# Levich limiting current of the rotating disk

A disk cathode turns at angular speed $\omega$ in a copper bath, and every $\mathrm{Cu^{2+}}$ ion that reaches it is reduced at once. The current density is then set by transport alone and has the same value at every radius:

$$i_{\lim}=C\,nF D^{2/3}\nu^{-1/6}\omega^{1/2}c_b ,\qquad C=\frac{1}{\Gamma(4/3)}\left(\frac a3\right)^{1/3}.$$

The constant is $C=$ 0.620. Here $n=2$ is the number of electrons per ion, $F$ the Faraday constant, $D$ the diffusion coefficient, $\nu$ the kinematic viscosity and $c_b$ the bulk concentration. The number $a$ belongs to the flow and is computed below.

**Conventions.** The disk is the plane $z=0$ and the electrolyte fills $z>0$. The speed $\omega$ is in radians per second. The flux $N$ counts moles per area and time towards the disk, and $i_{\lim}=nFN$ is the magnitude of the cathodic current density.

**Premises of both routes.**

- The flow is steady, laminar, incompressible and axisymmetric, and it is that of a disk of unlimited radius.
- $D$, $\nu$ and the density are constant.
- Sulfuric acid is in such excess that it carries the field-driven current. Migration of $\mathrm{Cu^{2+}}$ is left out.
- The copper concentration is zero at the disk and $c_b$ far away. No reaction takes place in the liquid.
- The Schmidt number $Sc=\nu/D$ is large, and the result is the leading term in that limit.

## The flow near the disk

### Reduction to ordinary differential equations

Measure height by $\zeta=z\sqrt{\omega/\nu}$ and write

$$v_r=r\omega F(\zeta),\quad v_\theta=r\omega G(\zeta),\quad v_z=\sqrt{\nu\omega}\,H(\zeta).$$

In this section $F(\zeta)$ is a velocity function; elsewhere $F$ is the Faraday constant. With a pressure that depends on $z$ alone, continuity and the radial and azimuthal Navier–Stokes equations become

$$H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG'.$$

No slip at the disk gives $F(0)=H(0)=0$ and $G(0)=1$. Far away $F$ and $G$ vanish.

Let $a=F'(0)$. At the wall the second equation gives $F''(0)=-1$. Hence

$$F=a\zeta-\tfrac12\zeta^2+\dots,\qquad H=-a\zeta^2+\tfrac13\zeta^3+\dots$$

The leading terms, in ordinary units, are

$$v_r=\beta rz,\qquad v_z=-\beta z^2,\qquad \beta=a\,\omega^{3/2}\nu^{-1/2}.$$

The spinning disk throws liquid outwards, and continuity draws fresh liquid down towards the surface.

### The number $a$

Let $\lambda=-H(\infty)$ and $s=e^{-\lambda\zeta}$. Far from the disk the solution expands as

$$F=\lambda^2\sum_{n\ge1}\varphi_ns^n,\quad G=\lambda^2\sum_{n\ge1}\gamma_ns^n,\quad H=-\lambda+2\lambda\sum_{n\ge1}\frac{\varphi_n}{n}s^n .$$

In these sums $n$ is a summation index. Equal powers of $s$ in the flow equations give, for $n\ge2$,

$$n(n-1)\varphi_n=\sum_{m=1}^{n-1}\left[\left(1-\frac{2m}{n-m}\right)\varphi_m\varphi_{n-m}-\gamma_m\gamma_{n-m}\right],$$

$$n(n-1)\gamma_n=\sum_{m=1}^{n-1}2\left(1-\frac{m}{n-m}\right)\gamma_m\varphi_{n-m}.$$

Everything follows from $\varphi_1$ and $\gamma_1$. The wall conditions at $s=1$ are

$$\sum\varphi_n=0,\qquad 2\sum\frac{\varphi_n}{n}=1,\qquad \lambda^2\sum\gamma_n=1 .$$

The first two fix $\varphi_1$ and $\gamma_1$, and the third fixes $\lambda$. Then $a=-\lambda^3\sum n\varphi_n$.

To sum the series at the wall, substitute $s=pt/[1-(1-p)t]$, which maps $t=1$ to $s=1$. Expand in $t$ and stop at $t^{10}$. This Euler summation multiplies the term of index $n$ by

$$w_n=\sum_{k=n}^{10}\binom{10}{k}p^k(1-p)^{10-k},\qquad p=\tfrac7{10}.$$

One Newton step from the assumed trial values $\varphi_1=$ 1.182 and $\gamma_1=$ 1.537 gives $\lambda=$ 0.884 and $a=$ 0.510. The wall curvature gives a check that was not used in the solution. The same sums yield $F''(0)=\lambda^4\sum n^2\varphi_n=$ −1.00, where the flow equation requires $-1$.

## Route 1: one-dimensional profile and wall slope

**Step 1. Reduce the transport equation.** The axial velocity depends on $z$ alone, and both boundary concentrations are independent of radius. Seek a concentration $c(z)$. Radial convection and radial diffusion then drop out, and the steady convective diffusion equation is

$$D\frac{d^2c}{dz^2}=v_z\frac{dc}{dz}=-\beta z^2\frac{dc}{dz}.$$

**Step 2. Integrate once.** With $c'=dc/dz$ this reads $d\ln c'/dz=-\beta z^2/D$, so

$$c'(z)=c'(0)\exp\left(-\frac{\beta z^3}{3D}\right).$$

**Step 3. Integrate again.** The concentration rises from zero to $c_b$:

$$c_b=c'(0)\int_0^\infty\exp\left(-\frac{\beta z^3}{3D}\right)dz .$$

Set $u=z(\beta/3D)^{1/3}$. Since $\int_0^\infty e^{-u^3}du=\Gamma(4/3)$,

$$c_b=c'(0)\,\Gamma(4/3)\left(\frac{3D}{\beta}\right)^{1/3}.$$

**Step 4. Form the flux.** The liquid does not cross the wall, so the flux there is diffusive:

$$N=Dc'(0)=\frac{D^{2/3}c_b}{\Gamma(4/3)}\left(\frac\beta3\right)^{1/3}.$$

**Step 5. Insert the flow.** From $\beta^{1/3}=a^{1/3}\omega^{1/2}\nu^{-1/6}$,

$$i_{\lim}=nFN=\frac{1}{\Gamma(4/3)}\left(\frac a3\right)^{1/3}nFD^{2/3}\nu^{-1/6}\omega^{1/2}c_b .$$

This is the Levich result. The equivalent stagnant layer, defined by $N=Dc_b/\delta$, has the thickness

$$\delta=\Gamma(4/3)\left(\frac3a\right)^{1/3}Sc^{-1/3}\sqrt{\frac\nu\omega}.$$

Step 3, with the integral stopped at height $z$, gives the concentration profile, plotted here as $c/c_b$ against $z/\delta$ beside that of the equivalent stagnant layer; in these variables no parameter remains to be fixed. The two profiles leave the disk with the same slope, but the convective one bends over gradually and has reached only 0.853 of the bulk concentration at $z=\delta$.

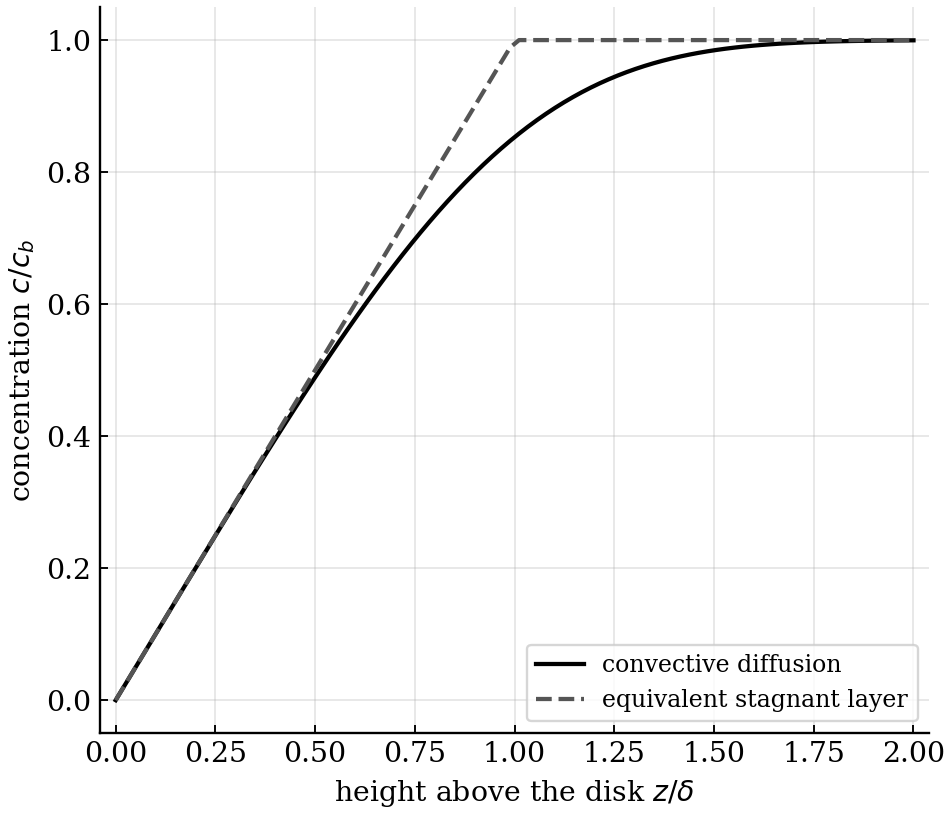

## Route 2: following the liquid outwards and counting lost ions

This route lets the concentration depend on both $r$ and $z$. It follows the liquid along its streamlines and obtains the current from the copper missing in the outflow.

**Step 1. Write the layer equation.** In a thin layer, radial diffusion is dropped against axial diffusion:

$$v_r\frac{\partial c}{\partial r}+v_z\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial z^2}.$$

**Step 2. Label the streamlines.** Define $\psi$ by $rv_r=\partial\psi/\partial z$ and $rv_z=-\partial\psi/\partial r$. The near-wall flow gives

$$\psi=\tfrac12\beta r^2z^2 .$$

Use $(r,\psi)$ in place of $(r,z)$. Along a streamline the two convective terms combine into $v_r(\partial c/\partial r)_\psi$. At fixed $r$,

$$\frac{\partial}{\partial z}=rv_r\frac{\partial}{\partial\psi},\qquad rv_r=\beta r^2z=r\sqrt{2\beta\psi}.$$

Division by $v_r$ leaves

$$\left(\frac{\partial c}{\partial r}\right)_\psi=D\sqrt{2\beta}\,r^2\frac{\partial}{\partial\psi}\left(\sqrt\psi\,\frac{\partial c}{\partial\psi}\right).$$

**Step 3. Absorb the radius.** With $\xi=D\sqrt{2\beta}\,r^3/3$ this becomes

$$\frac{\partial c}{\partial\xi}=\frac{\partial}{\partial\psi}\left(\sqrt\psi\,\frac{\partial c}{\partial\psi}\right).$$

It has the form of a diffusion equation in which $\xi$ plays the part of time. The starting condition is $c=c_b$ at $\xi=0$ for every $\psi>0$: a streamline traced back towards the axis rises to large $z$, where the liquid is fresh. The disk imposes $c=0$ at $\psi=0$.

**Step 4. Solve.** These data contain no scale for $\psi$ or $\xi$, so seek $c=g(q)$ with

$$q=\frac{4\psi^{3/2}}{9\xi}.$$

Since $\partial q/\partial\xi=-q/\xi$ and $\partial q/\partial\psi=3q/(2\psi)$, the equation turns into

$$qg''+\left(q+\tfrac23\right)g'=0 .$$

Hence $g'$ is proportional to $q^{-2/3}e^{-q}$. The conditions $g(0)=0$ and $g(\infty)=c_b$ give

$$c=\frac{c_b}{\Gamma(1/3)}\int_0^qt^{-2/3}e^{-t}\,dt .$$

**Step 5. Count the missing copper.** Define the deficit carried outwards through a cylinder of radius $r$, per radian:

$$M(r)=\int_0^\infty(c_b-c)\,d\psi .$$

Integrate the equation of step 2 over $\psi$. The term at infinity vanishes, and the term at the wall is $r$ times the flux, because $N=D\,rv_r\,\partial c/\partial\psi$ at $\psi=0$. So

$$\frac{dM}{dr}=rN .$$

The copper missing from the outflow has been plated inside radius $r$. Integration by parts evaluates the deficit:

$$M=\int_0^\infty\psi\,\frac{\partial c}{\partial\psi}\,d\psi=\frac{c_b}{\Gamma(1/3)}\left(\frac{9\xi}{4}\right)^{2/3}\int_0^\infty e^{-q}\,dq=\frac{c_b}{\Gamma(1/3)}\left(\frac{9\xi}{4}\right)^{2/3}.$$

The powers $q^{2/3}$ from $\psi$ and $q^{-2/3}$ from the profile have cancelled.

**Step 6. Obtain the flux.** Since $\xi$ grows as $r^3$, the deficit grows as $r^2$. Therefore $N=(1/r)\,dM/dr=2M/r^2$ does not depend on $r$. Inserting $\xi$ gives

$$N=\frac{9^{1/3}}{\Gamma(1/3)}D^{2/3}\beta^{1/3}c_b .$$

**Step 7. Compare.** The identity $\Gamma(4/3)=\tfrac13\Gamma(1/3)$ turns this prefactor into $3^{-1/3}/\Gamma(4/3)$. With $\beta$ inserted, $nFN$ is the Levich current of route 1.

The profiles agree too. Substitution of $\psi$ and $\xi$ gives $q=\beta z^3/(3D)$, from which the radius has disappeared. Here the uniformity of the current is a result of the calculation.

## A copper bath at 400 rpm

Take a model bath with assumed values $D=$ 5 × 10⁻¹⁰ m²/s, $\nu=$ 10⁻⁶ m²/s and $c_b=$ 50 mol/m³, with sulfuric acid in excess. The speed converts as $\omega=2\pi\times(\text{rpm})/60$ rad/s.

| Quantity | Value |
|---|---|
| Angular speed $\omega$ | 41.9 rad/s |
| Schmidt number $Sc$ | 2000 |
| Flow length $\sqrt{\nu/\omega}$ | 155 µm |
| Equivalent layer $\delta$ | 19.8 µm |
| Limiting current density $i_{\lim}$ | 24.4 mA/cm² |

These numbers belong to the model bath. Three consequences follow from the formula:

- Four times the speed gives twice the limiting current and half the layer thickness.
- Twice the copper concentration gives twice the current and leaves $\delta$ unchanged, as long as $D$ and $\nu$ stay fixed.
- If the speed is entered in rpm, the constant $C$ must be replaced by $C\sqrt{2\pi/60}=$ 0.201.

### The first correction for finite Schmidt number

The next term of the axial velocity shows what the large-$Sc$ premise leaves out. With $H=-a\zeta^2+\zeta^3/3$, the first integration of route 1 gives

$$\frac{dc}{d\zeta}\propto\exp\left[Sc\left(-\frac{a\zeta^3}{3}+\frac{\zeta^4}{12}\right)\right].$$

Set $\zeta=Sc^{-1/3}y$. The first term in the exponent becomes $-ay^3/3$, and the second becomes $Sc^{-1/3}y^4/12$. Expanding to first order in the second term multiplies $\delta$ by $1+\varepsilon$, where

$$\varepsilon=\frac{Sc^{-1/3}}{12}\,\frac{\int_0^\infty y^4e^{-ay^3/3}dy}{\int_0^\infty e^{-ay^3/3}dy}=\frac{\Gamma(5/3)}{36\,\Gamma(4/3)}\left(\frac3a\right)^{4/3}Sc^{-1/3}.$$

The numerical factor in front of $Sc^{-1/3}$ is 0.298. For the model bath $\varepsilon=$ 0.0237. To this order the current is $i_{\lim}(1-\varepsilon)=$ 23.8 mA/cm². The correction vanishes as $Sc\to\infty$, which confirms the Levich expression as the leading term.

## What each route assumes

Both routes use the premises listed at the start and the same near-wall velocities, hence the same $a$. They are independent in their treatment of mass transport, while the flow is common to both.

| Question | Route 1 | Route 2 |
|---|---|---|
| How may $c$ vary? | With $z$ alone, by assumption | With $r$ and $z$ |
| Radial diffusion | Zero, because $c$ has no radial slope | Dropped at the start; the solution then has no radial slope |
| Velocity used | Axial component | Both components, through $\psi$ |
| Condition upstream | $c=c_b$ at large $z$ | $c=c_b$ on each streamline near the axis |
| Active area | The whole plane | The disk from the axis out to $r$ |
| Source of the current | Slope of $c$ at the wall | Copper deficit of the outflow |
| Uniform current | Built into the assumed profile | Derived from $M\propto r^2$ |

Route 1 needs the one-dimensional form of the profile but no thin-layer approximation for radial diffusion. Route 2 needs that approximation but no prior statement about uniformity. Its solution satisfies the full equation for the near-wall flow, because the dropped term is zero for a profile that depends on $z$ alone.